# Which films keep peeling?

An elastic film, stretched by cooling, is bonded to a rigid base. A long strip next to its free edge has already come loose. In a model calculation, this edge is first held so that the loose strip stays as stretched as the bonded film. The holding force is then slowly reduced to zero, and the edge draws back. The film cannot change its width.

The lines show this unloading for three combinations of thickness and cooling. Force is given per width of film, retreat per 1000 Å of loosened length.

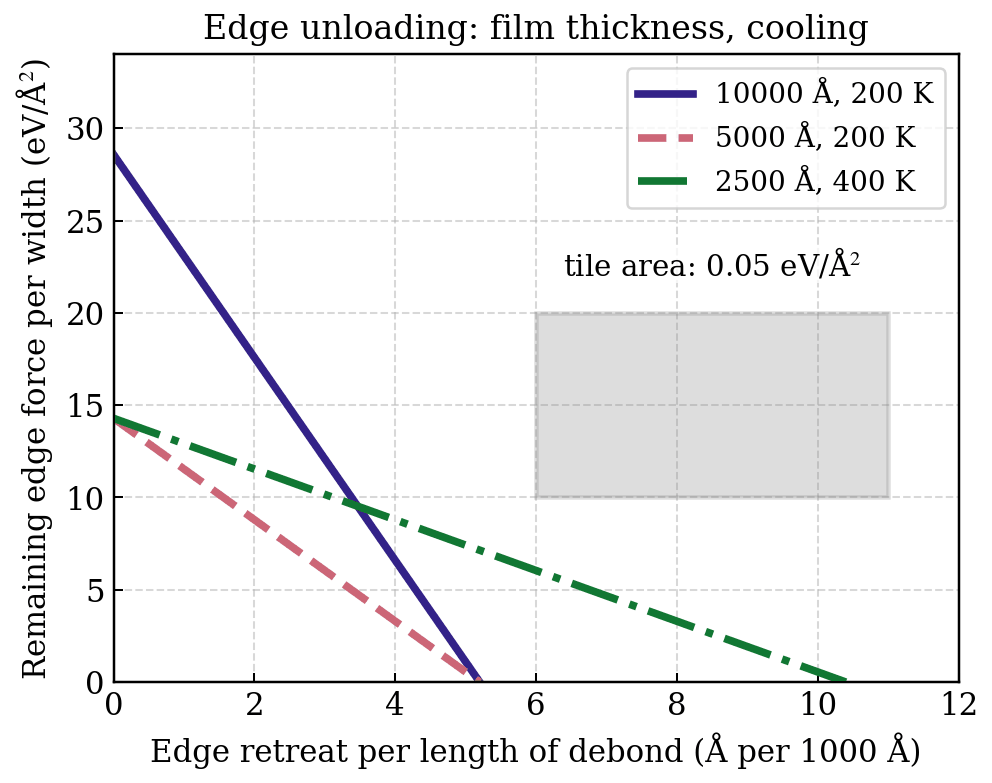

Separating the interface costs 0.05 eV per Å$^2$.

**(a)** Which of the three films can go on peeling by themselves?

**(b)** For 200 K of cooling, estimate the greatest thickness at which the film stays put.

## Solution

**(a)** Force times distance is energy, so the triangle under each line gives the energy released per newly loosened area. The shaded tile represents the cost on the same scale:

$$\frac{5}{1000}\times 10\ \text{eV/Å}^2=0.05\ \text{eV/Å}^2.$$

The solid line starts near 28.5 eV/Å$^2$ and reaches zero near 5.2 Å per 1000 Å. Its triangle is

$$\frac12\times28.5\times\frac{5.2}{1000}\approx0.074\ \text{eV/Å}^2,$$

which is more than the tile. This film peels.

The dashed line ends at the same point but starts half as high. It releases about 0.037 eV/Å$^2$, too little to peel.

Now compare both ends of the dash-dotted line with those of the solid one. One factor of two is lost in height and one is gained in reach, so the areas are equal. The thinnest film peels too.

**(b)** At fixed cooling, the two 200 K lines share their end point, while their starting height is proportional to thickness. The released energy is therefore proportional to thickness as well:

$$h\approx10000\ \text{Å}\times\frac{0.05}{0.074}\approx6800\ \text{Å}.$$

Cooling counts twice: doubling it doubles both the stress and the retreat. A film cooled by 400 K would therefore have to be four times thinner, about 1700 Å, to stay put.